\section*{Direct intersystem crossing in a four-state model}

Intersystem crossing is a radiationless transition between states of different spin. It is direct when the spin--orbit operator joins the initial and final states without an intermediate state. We derive its rate for one singlet, one triplet, one quantum oscillator and one classical coordinate. At each question, write down a prediction before reading on.

\subsection*{The model}

The electronic states are a singlet $|s\rangle$ and three degenerate triplet sublevels $|t_M\rangle$, $M=0,\pm1$. The nuclei move according to
\begin{equation}
\begin{aligned}
H_s&=\Delta E_{ST}+\lambda x^2+\hbar\omega\,b^\dagger b,\\
H_t&=\lambda(x-1)^2+\hbar\omega\,(b^\dagger-\sqrt S)(b-\sqrt S).
\end{aligned}
\label{eq:model}
\end{equation}
Here $b$ is the lowering operator of the quantum mode, $S\ge0$ is its Huang--Rhys factor, and $x$ is a dimensionless classical coordinate. The gap $\Delta E_{ST}$ is the singlet minimum minus the triplet minimum, and $\lambda>0$ is the reorganization energy of $x$ alone. The zero-point energy and the kinetic energy of $x$ are the same in both states and are omitted. We write $\beta=1/k_BT$ and adopt three premises.

\begin{enumerate}
\item The couplings $V_M=\langle s|H_{\mathrm{so}}|t_M\rangle$ are independent of both coordinates.
\item They act to lowest order, through the golden rule, and a transition leaves $x$ and its momentum unchanged.
\item Relaxation within each multiplicity is fast compared with the crossing, so that $x$, the oscillator and the triplet sublevels have thermal populations.
\end{enumerate}

\subsection*{Step 1: the three sublevels}

\textbf{Predict.} How many independent triplet states does the singlet couple to?

Define
\begin{equation}
V^2=\sum_M|V_M|^2,\qquad |t_b\rangle=\frac1V\sum_M V_M^*\,|t_M\rangle .
\label{eq:bright}
\end{equation}
Then $\langle s|H_{\mathrm{so}}|t_b\rangle=V$, and the two combinations orthogonal to $|t_b\rangle$ have zero coupling. The answer is one. The singlet decays with strength $V^2$, while a thermal triplet spends one third of its time in the state that can return.

\subsection*{Step 2: the classical coordinate}

Consider the channel from singlet level $m$ to triplet level $n$ of the oscillator. It releases the energy
\begin{equation}
E_{mn}=\Delta E_{ST}+(m-n)\hbar\omega .
\end{equation}

\textbf{Predict.} For a channel that releases $E$, at which $x$ is energy conserved, and how high does that point lie above the initial minimum?

By Eq.~\eqref{eq:model}, the final energy minus the initial energy is $\lambda-2\lambda x-E$. It vanishes at $x^*=(\lambda-E)/2\lambda$, which lies $\lambda x^{*2}=(\lambda-E)^2/4\lambda$ above the minimum. The thermal distribution in the singlet is $P(x)=\sqrt{\beta\lambda/\pi}\,e^{-\beta\lambda x^2}$. Averaging the golden-rule delta function over it gives $P(x^*)/2\lambda$, so the rate for unit vibrational overlap is
\begin{equation}
\begin{aligned}
K(E)&=\frac{2\pi V^2}{\hbar}\int_{-\infty}^{\infty}P(x)\,\delta(\lambda-2\lambda x-E)\,dx
=K_0\,e^{-\beta(\lambda-E)^2/4\lambda},\\
K_0&=\frac{2\pi V^2}{\hbar\sqrt{4\pi\lambda k_BT}} .
\end{aligned}
\label{eq:K}
\end{equation}

\subsection*{Step 3: the quantum mode}

Each channel is weighted by the squared overlap $F_{mn}=|\langle n_t|m_s\rangle|^2$ of its oscillator states.

\textbf{Predict.} How is the singlet's vibrational ground state distributed over the triplet's levels?

The triplet lowering operator is $b_t=b-\sqrt S$. Since $b|0_s\rangle=0$, we have $b_t|0_s\rangle=-\sqrt S\,|0_s\rangle$. Projecting on $\langle n_t|$ gives a recursion, and normalization fixes its starting value:
\begin{equation}
\sqrt{n+1}\,\langle (n+1)_t|0_s\rangle=-\sqrt S\,\langle n_t|0_s\rangle,
\qquad F_{0n}=e^{-S}\frac{S^n}{n!}.
\end{equation}
The distribution is Poissonian with mean $S$. Summing $F_{0n}K(E_{0n})$ over $n$ gives the rate out of $m=0$, which is the Marcus--Jortner formula:
\begin{equation}
\begin{aligned}
k_{\mathrm{ISC}}={}&\frac{2\pi}{\hbar}\,
\frac{\sum_M|\langle s|H_{\mathrm{so}}|t_M\rangle|^2}{\sqrt{4\pi\lambda k_BT}}\\
&\times\sum_{n=0}^{\infty}e^{-S}\frac{S^n}{n!}
\exp\!\left[-\frac{(\lambda+n\hbar\omega-\Delta E_{ST})^2}{4\lambda k_BT}\right].
\end{aligned}
\label{eq:MJ}
\end{equation}
Channel $n$ has the barrier $A_n=(\lambda+n\hbar\omega-\Delta E_{ST})^2/4\lambda$.

\textbf{Predict.} By how much can thermally excited singlet levels change this rate?

With $z=e^{-\beta\hbar\omega}$, the populations are $p_m=(1-z)z^m$, and the full thermal rate is
\begin{equation}
k_f=\sum_{m,n}p_m F_{mn}K(E_{mn}).
\end{equation}
Completeness gives $\sum_nF_{mn}=1$, so the rate out of any level lies between $0$ and $K_0$. The levels $m\ge1$ together hold the fraction $z$ of the population. Therefore
\begin{equation}
|k_f-k_{\mathrm{ISC}}|\le zK_0 ,
\label{eq:bound}
\end{equation}
and Eq.~\eqref{eq:MJ} represents the thermal rate when $zK_0\ll k_{\mathrm{ISC}}$.

\subsection*{Step 4: the way back}

\textbf{Predict.} Is it enough to reverse the sign of $\Delta E_{ST}$ in Eq.~\eqref{eq:MJ} and divide by three?

The reverse channel $n\to m$ crosses at the same $x^*$, which lies $\lambda(x^*-1)^2=(\lambda+E_{mn})^2/4\lambda$ above its own initial minimum. Including the one third from Step 1,
\begin{equation}
k_r=\frac13\sum_{m,n}p_nF_{mn}K(-E_{mn}).
\end{equation}
Equation~\eqref{eq:K} gives $K(-E)=e^{-\beta E}K(E)$, and the populations satisfy $p_ne^{-\beta E_{mn}}=p_me^{-\beta\Delta E_{ST}}$. Detailed balance thus holds term by term:
\begin{equation}
k_r=\tfrac13\,e^{-\beta\Delta E_{ST}}\,k_f .
\end{equation}
Replacing $k_f$ by $k_{\mathrm{ISC}}$ gives a reverse rate with the same relative error as the forward one:
\begin{equation}
\begin{aligned}
k_{\mathrm{RISC}}&=\frac{K_0}{3}\sum_{n=0}^{\infty}F_{0n}\,e^{-\beta B_n},\\
B_n&=A_n+\Delta E_{ST}
=n\hbar\omega+\frac{(\lambda+\Delta E_{ST}-n\hbar\omega)^2}{4\lambda}.
\end{aligned}
\label{eq:rev}
\end{equation}
For $S=0$ the term $n=0$ alone survives, leaving the classical result
\begin{equation}
k_{\mathrm{RISC}}=\frac{K_0}{3}\exp\!\left[-\frac{(\Delta E_{ST}+\lambda)^2}{4\lambda k_BT}\right].
\label{eq:classical}
\end{equation}
Reversing the sign in Eq.~\eqref{eq:MJ} and dividing by three gives Eq.~\eqref{eq:rev} with $B_n+n\hbar\omega\,\Delta E_{ST}/\lambda$ in place of $B_n$, so the two expressions differ when $S>0$ and $\Delta E_{ST}\ne0$. Reversing the sign describes a triplet that starts in its vibrational ground state. In Eq.~\eqref{eq:rev} the triplet may first acquire $n$ quanta thermally, and each channel carries the same share of the reverse rate as of the forward rate.

\subsection*{Step 5: numbers for a model ketone}

Take a model of an aromatic ketone of the benzophenone type, with the quantum mode standing for a carbonyl stretch. All its parameters are assumed, so the results belong to the model and not to the real molecule. Quoting energies as wavenumbers, we assume $|V_0|=20$~cm$^{-1}$, $|V_{\pm1}|=10$~cm$^{-1}$, $\Delta E_{ST}=2000$~cm$^{-1}$, $\lambda=600$~cm$^{-1}$, $\hbar\omega=1200$~cm$^{-1}$ and $S=0.5$. At $T=300$~K this gives $k_BT=209$~cm$^{-1}$, $V=24.5$~cm$^{-1}$ and $K_0=566$~ns$^{-1}$.

\textbf{Predict.} The largest overlap is $F_{00}$. Does $n=0$ carry most of the rate?

The barrier $A_n$, taken as a function of continuous $n$, vanishes at $(\Delta E_{ST}-\lambda)/\hbar\omega=1.17$. This points to $n=1$, and the individual terms confirm it.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $F_{0n}$ & $A_n$ (cm$^{-1}$) & $B_n$ (cm$^{-1}$) & share of either rate (\%)\\
\hline
0 & 0.607 & 817 & 2817 & 4.0\\
1 & 0.303 & 17 & 2017 & 92.6\\
2 & 0.076 & 417 & 2417 & 3.4\\
\hline
\end{tabular}
\end{center}

Summing through $n=20$ gives $1/k_{\mathrm{ISC}}=5.84$~ps and $1/k_{\mathrm{RISC}}=257$~ns. By Eq.~\eqref{eq:bound}, the full thermal rates differ from these by at most 1.05\,\%. Setting $S=0$ at the same $\lambda$ and gap lowers both rates by a factor of 15.2; Eq.~\eqref{eq:classical} then gives a return time of 3900~ns. Although the excited oscillator levels hold just 0.317\,\% of the triplet population, $n=1$ carries most of the return, because $B_1$ lies below the classical barrier $B_0$.

Which channel would carry the rate if the gap were different? The plot shows $k_{\mathrm{ISC}}$ and its first three terms against $\Delta E_{ST}$ for $S=0.5$, together with the classical rate for $S=0$, at fixed $V$, $\lambda=600$~cm$^{-1}$, $\hbar\omega=1200$~cm$^{-1}$ and $T=300$~K. Channel $n$ peaks at $\Delta E_{ST}=\lambda+n\hbar\omega$ with height $F_{0n}K_0$, so the quantum mode lowers the rate near $\Delta E_{ST}=\lambda$ but sustains it at larger gaps, where one channel takes over from the next while the classical rate collapses.

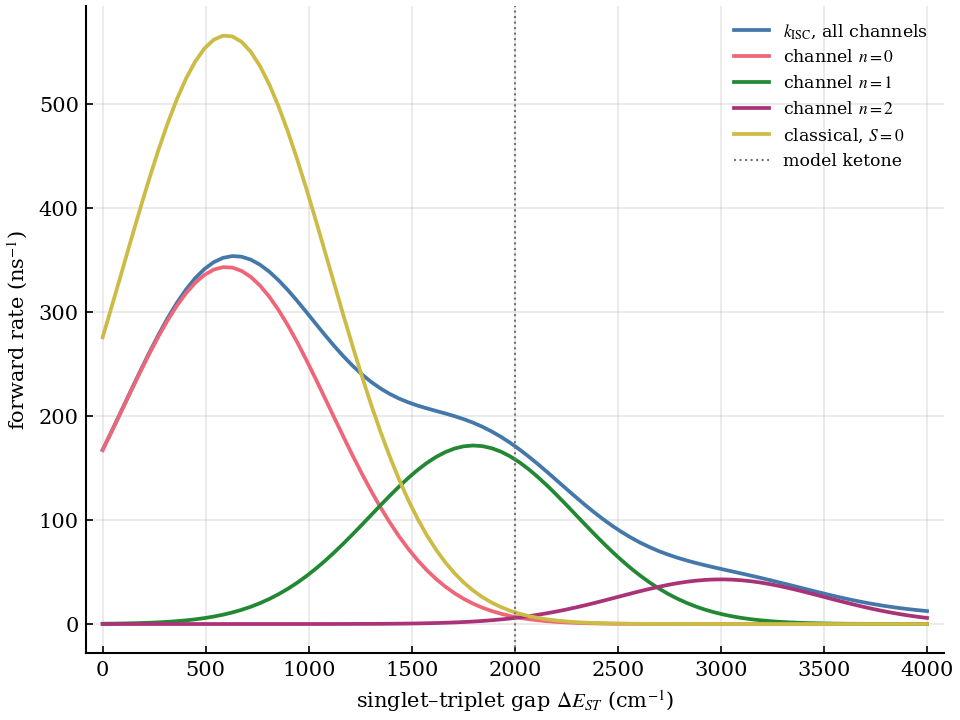

\subsection*{Comparison with the general statement}

The general Marcus--Jortner statement keeps the three premises and the quantum mode but allows any number of classical harmonic coordinates $y_j$. Each has the same force constant $\kappa_j$ in both states, and its minimum shifts from $0$ in the singlet to $d_j$ in the triplet.

\textbf{Predict.} Which properties of these coordinates enter the rate?

Their contribution to the triplet energy minus the singlet energy is
\begin{equation}
X=\lambda-\sum_j\kappa_jd_jy_j,\qquad \lambda=\tfrac12\sum_j\kappa_jd_j^2 .
\end{equation}
In the singlet the $y_j$ are independent Gaussian variables with zero mean and variance $k_BT/\kappa_j$. Hence $X$ is Gaussian with
\begin{equation}
\langle X\rangle=\lambda,\qquad
\langle(X-\lambda)^2\rangle=k_BT\sum_j\kappa_jd_j^2=2\lambda k_BT .
\end{equation}
In our model $X=\lambda-2\lambda x$ and $\langle x^2\rangle=k_BT/2\lambda$, which gives the same Gaussian. The golden rule samples the classical coordinates through $\langle\delta(X-E)\rangle$, so they enter through the total $\lambda$ alone. Equations~\eqref{eq:MJ} and~\eqref{eq:rev}, derived for a single classical coordinate, therefore hold unchanged for any number of them.